\section*{Two site levels from component densities in a Ag--Pd model alloy}

\subsection*{Model and data}

I treat a random contact-metal alloy $A_xB_{1-x}$ with $A=\mathrm{Pd}$ and $B=\mathrm{Ag}$. It is a model: one orbital per site, site levels $e_A$ and $e_B$, the same hopping for both species, and independent occupation of the sites. The unknowns are $e_A$ and $e_B$. What I infer belongs to this model, not to the measured metals.

Energies are in eV from the Fermi level, densities in eV$^{-1}$ per site and normalised to one. Green functions are elements of $(z-H)^{-1}$ with $z=E+i0$, so a density is $-\mathrm{Im}/\pi$ of its site element. The data below are made up for the exercise and rounded as spectra would be. The quoted errors are independent standard errors and include the rounding.

\begin{center}
\begin{tabular}{lll}
quantity & value & error\\
energy $E$ (eV) & −1.8 & taken as sharp\\
Pd fraction $x$ & 0.40 & 0.01\\
Pd density $\rho_A(E)$ (eV$^{-1}$) & 0.148 & 0.002\\
Ag density $\rho_B(E)$ (eV$^{-1}$) & 0.203 & 0.002
\end{tabular}
\end{center}

One more datum is a pair of signs. Principal-value integrals over the made-up component spectra,
\begin{equation}
\mathrm{Re}\,F_i(E)=\mathrm{P}\!\int\frac{\rho_i(E')}{E-E'}\,dE' ,
\end{equation}
are given as negative for Pd and positive for Ag.

\subsection*{The Soven equation and its locator form}

I replace every site by a complex level $\Sigma(z)$. The site element of the medium is then $F=F_0(z-\Sigma)$, where $F_0(u)=\int\rho_0(y)\,dy/(u-y)$ belongs to the hopping alone. Putting one real atom back gives $F_i=F+F(e_i-\Sigma)F_i$, with the scattering amplitude
\begin{equation}
t_i=\frac{e_i-\Sigma}{1-(e_i-\Sigma)F},\qquad F_i=F+F^2t_i .
\end{equation}
The coherent potential condition is $\langle t_i\rangle=x\,t_A+(1-x)\,t_B=0$. I multiply by both denominators. With $\bar e=xe_A+(1-x)e_B$ the terms collect to
\begin{equation}
\Sigma=\bar e-(e_A-\Sigma)\,F\,(e_B-\Sigma),
\end{equation}
which is the Soven equation.

For the locator form I define the interactor $\Delta=z-\Sigma-1/F$. Then $1/F_i=1/F-(e_i-\Sigma)$ becomes
\begin{equation}
F_i=\frac{1}{z-e_i-\Delta},\qquad \langle F_i\rangle-F=F^2\langle t_i\rangle .
\end{equation}
Since $F\neq0$, the propagator condition $\langle t_i\rangle=0$ holds if and only if $F=\langle 1/(z-e_i-\Delta)\rangle$. The two forms have the same solutions. The imaginary part of $\langle F_i\rangle=F$ is the sum rule
\begin{equation}
x\rho_A+(1-x)\rho_B=\rho .
\end{equation}
So the two measured densities and $x$ already fix $\mathrm{Im}\,F=-\pi\rho$.

\subsection*{A Steeple density that I can invert}

By a Steeple density I mean a band with a tall peak close to its upper edge. I choose the form
\begin{equation}
\rho_0(y)=\frac{\sqrt{4s^2-(y+t)^2}}{2\pi(s^2-ty)},\qquad |y+t|\le 2s,\quad 0<t<s,
\end{equation}
with assumed parameters $s=$ 1.0 eV and $t=$ 0.7 eV. Setting the derivative of $\ln\rho_0$ to zero puts the summit at $y=t(3s^2-t^2)/(s^2+t^2)$, with height $s/[\pi(s^2-t^2)]$. Here these are 1.18 eV and 0.624 eV$^{-1}$, and the upper edge is at 1.30 eV.

The transform is
\begin{equation}
F_0(u)=\frac{u-t-\sqrt{(u+t)^2-4s^2}}{2(s^2-tu)},
\end{equation}
where the root behaves as $u$ at large $|u|$. I check this in three steps. At $u=s^2/t$ the numerator vanishes, so there is no pole. At large $|u|$ the function tends to $1/u$. Across the band its imaginary part gives $\rho_0$. Cauchy's formula then makes it the required integral. It solves $(s^2-tu)F^2-(u-t)F+1=0$, which I rearrange to
\begin{equation}
u=\frac1F+\Delta_0(F),\qquad \Delta_0(F)=\frac{s^2F}{1+tF}.
\end{equation}
With $u=z-\Sigma$ the interactor is therefore $\Delta=\Delta_0(F)$. I need no numerical inversion of the band.

\subsection*{Reducing the data to one unknown}

At real $E$ I write $\Gamma=-\mathrm{Im}\,\Delta$ and $a_i=E-e_i-\mathrm{Re}\,\Delta$, so that $F_i=1/(a_i+i\Gamma)$. The levels are real, hence both species share one $\Gamma$. From $\pi\rho_i=\Gamma/(a_i^2+\Gamma^2)$ and the signs in the data,
\begin{equation}
a_A=-\sqrt{\frac{\Gamma}{\pi\rho_A}-\Gamma^2},\qquad
a_B=+\sqrt{\frac{\Gamma}{\pi\rho_B}-\Gamma^2}.
\end{equation}
Averaging $F_A$ and $F_B$ gives the real part of $F$,
\begin{equation}
f=-x\sqrt{\frac{\pi\rho_A}{\Gamma}-\pi^2\rho_A^2}
+(1-x)\sqrt{\frac{\pi\rho_B}{\Gamma}-\pi^2\rho_B^2}.
\end{equation}
The imaginary part of $\Delta_0(F)$ is $s^2\,\mathrm{Im}F/|1+tF|^2$. Equating it to $-\Gamma$ leaves
\begin{equation}
\Gamma\left[(1+tf)^2+t^2\pi^2\rho^2\right]=s^2\pi\rho .
\end{equation}
Once $\Gamma$ is known, the levels follow from
\begin{equation}
e_i=E-a_i-s^2\,\frac{f+t(f^2+\pi^2\rho^2)}{(1+tf)^2+t^2\pi^2\rho^2}.
\end{equation}

Could a second $\Gamma$ fit the same data? Put $q=\sqrt\Gamma f$. The left side of the equation for $\Gamma$ is $(\sqrt\Gamma+tq)^2+t^2\pi^2\rho^2\Gamma$. I split the allowed interval $0<\Gamma\le1/(\pi\rho_B)$ at $\Gamma_c=\tfrac45$ eV.

Below $\Gamma_c$, the sum $\sqrt\Gamma+tq$ starts from a positive value. The Pd part of $q$ increases with $\Gamma$. The Ag part falls, but
\begin{equation}
\frac{t(1-x)\pi^2\rho_B^2}{\sqrt{\pi\rho_B-\pi^2\rho_B^2\Gamma_c}}<\frac1{\sqrt{\Gamma_c}}
\end{equation}
holds for these data, so $\sqrt\Gamma$ rises faster than $tq$ can fall. The left side increases throughout this part.

Above $\Gamma_c$, I use $q\ge-x\sqrt{\pi\rho_A}$. The left side is at least $(\sqrt\Gamma-tx\sqrt{\pi\rho_A})^2+t^2\pi^2\rho^2\Gamma$. This bound increases with $\Gamma$ and already exceeds $s^2\pi\rho$ at $\Gamma_c$. There is one root, and it lies below $\Gamma_c$.

\subsection*{Is it the physical solution?}

For $\mathrm{Im}\,z>0$ consider the map $T(F)=\langle1/(z-e_i-\Delta_0(F))\rangle$. Because $\mathrm{Im}\,\Delta_0<0$ whenever $\mathrm{Im}\,F<0$, $T$ sends the lower half-plane into itself. It is bounded by $1/\mathrm{Im}\,z$, so it is not the identity. By the Schwarz--Pick theorem it has at most one fixed point there.

At real $E$, clearing denominators in $F=T(F)$ gives a real polynomial of degree at most three. A root with $\mathrm{Im}\,F<0$ comes with its conjugate, so it must be simple. It continues smoothly to $E+i\eta$ with small $\eta>0$, where it is the unique fixed point. My root is thus the limit of the physical solution.

The sign of $\mathrm{Im}\,\Sigma$ follows too. Let $\kappa=\mathrm{Im}(z-\Delta)$. Then
\begin{equation}
\mathrm{Im}\frac1F=\kappa\,\frac{\langle|F_i|^2\rangle}{|\langle F_i\rangle|^2}\ge\kappa
\end{equation}
by Cauchy--Schwarz, and $z-\Sigma=1/F+\Delta$ gives $\mathrm{Im}\,\Sigma\le0$. For $e_A\ne e_B$ the inequality is strict. The fixed-point argument with both levels equal then confirms that $F$ is $F_0(z-\Sigma)$ on its physical branch.

\subsection*{The inferred levels}

The root is $\Gamma=$ 0.354 eV. It gives $\mathrm{Re}\,F=$ 0.289 eV$^{-1}$ and $\mathrm{Im}\,F=$ −0.569 eV$^{-1}$. The self-energy at this energy has real part −2.87 eV and imaginary part −1.04 eV. The levels are

\begin{center}
$e_A=$ -1.360 eV,\qquad $e_B=$ -2.814 eV.
\end{center}

As a closing check I put these levels and $\Sigma$ into the Soven equation, and I evaluate $\int\rho_0(y)\,dy/(E-\Sigma-y)$ by quadrature. The first is satisfied and the second returns $F$.

\subsection*{How errors in the data carry through}

I vary the locator equation at fixed $E$, $s$ and $t$. With $\Delta'=d\Delta_0/dF=s^2/(1+tF)^2$ and $M=xF_A^2+(1-x)F_B^2$,
\begin{equation}
(1-\Delta'M)\,dF=(F_A-F_B)\,dx+xF_A^2\,de_A+(1-x)F_B^2\,de_B,
\end{equation}
\begin{equation}
dF_i=F_i^2\,(de_i+\Delta'\,dF).
\end{equation}
The factor $1-\Delta'M$ is nonzero because the root is simple. Define $K=\Delta'/(1-\Delta'M)$, $x_A=x$ and $x_B=1-x$. Taking $-\mathrm{Im}/\pi$ gives $d\rho_i=\sum_jJ_{ij}\,de_j+r_i\,dx$ with
\begin{equation}
J_{ij}=-\frac1\pi\,\mathrm{Im}\left[F_i^2\left(\delta_{ij}+K x_jF_j^2\right)\right],\qquad
r_i=-\frac1\pi\,\mathrm{Im}\left[K F_i^2(F_A-F_B)\right].
\end{equation}
The determinant of $J$ is nonzero at the inferred levels, so I can invert:
\begin{equation}
de=J^{-1}(d\rho-r\,dx).
\end{equation}
For independent errors $\sigma_\rho$ (the same for both densities) and $\sigma_x$, the first-order covariance is
\begin{equation}
C=\sigma_\rho^2\,J^{-1}(J^{-1})^{T}+\sigma_x^2\,(J^{-1}r)(J^{-1}r)^{T}.
\end{equation}

The sensitivities are:

\begin{center}
\begin{tabular}{llll}
 & $\partial/\partial\rho_A$ (eV$^2$) & $\partial/\partial\rho_B$ (eV$^2$) & $\partial/\partial x$ (eV)\\
$e_A$ & −1.52 & −0.580 & 2.31\\
$e_B$ & −0.387 & 0.544 & 0.834
\end{tabular}
\end{center}

The density errors alone give 0.0033 eV for $e_A$ and 0.0013 eV for $e_B$. The composition error alone gives 0.023 eV and 0.0083 eV. For both levels composition is the larger source, so a better value of $x$ tightens the result more than an equal fractional improvement of the densities.

To see the linear step at work, I repeat the full inversion with $x$ raised by its error. Then $e_A$ moves by 0.0230 eV, against 0.0231 eV from the first-order formula.

The full inversion is compared with the first-order formula for both levels in the figure, as $x$ varies with $E=$ −1.8 eV, $\rho_A=$ 0.148 eV$^{-1}$, $\rho_B=$ 0.203 eV$^{-1}$, $s=$ 1.0 eV and $t=$ 0.7 eV held fixed. Both levels rise with $x$, $e_A$ more steeply than $e_B$. Away from the given composition the full result for $e_A$ bends below its straight line, while that for $e_B$ stays closer to its own and slightly above it.

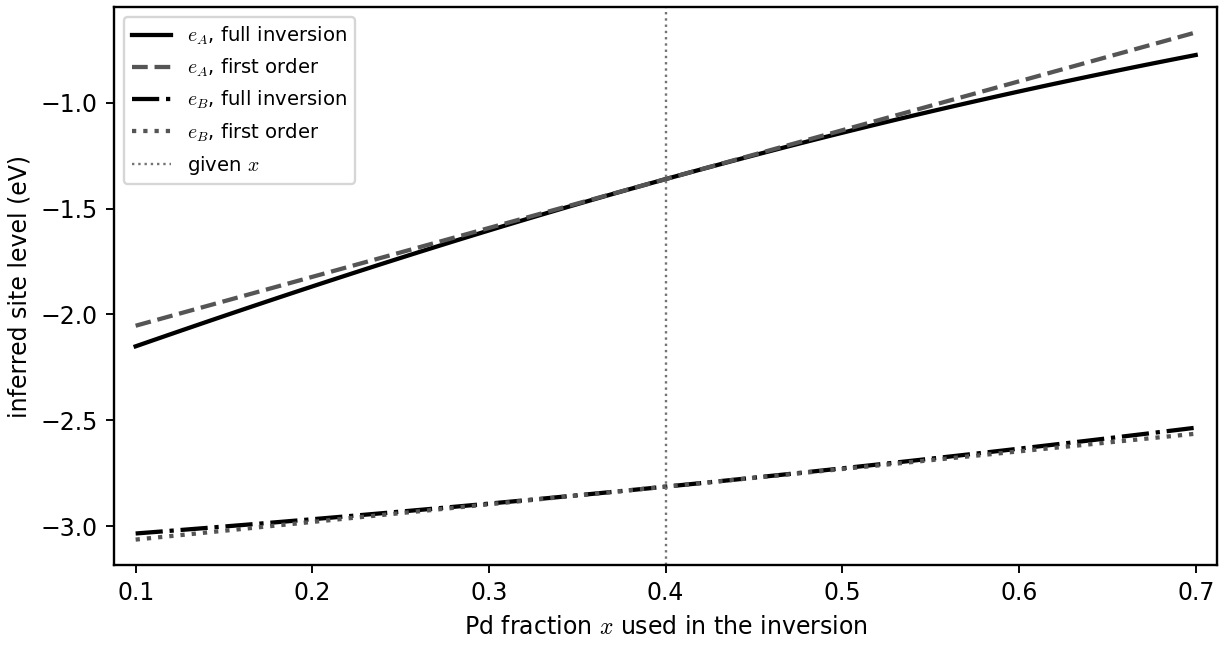

A wrong $x$ shifts both levels in the same direction, so part of its effect cancels in their separation. Contracting $C$ with $(1,-1)$ on both sides gives the variance of $e_A-e_B$. The final values are

\begin{center}
\begin{tabular}{lll}
parameter & value (eV) & standard error (eV)\\
$e_A$ (Pd) & -1.360 & 0.023\\
$e_B$ (Ag) & -2.814 & 0.008\\
$e_A-e_B$ & 1.454 & 0.015
\end{tabular}
\end{center}

These errors are conditional on the assumed $s$ and $t$. Within that model the separation is known more tightly than $e_A$ itself.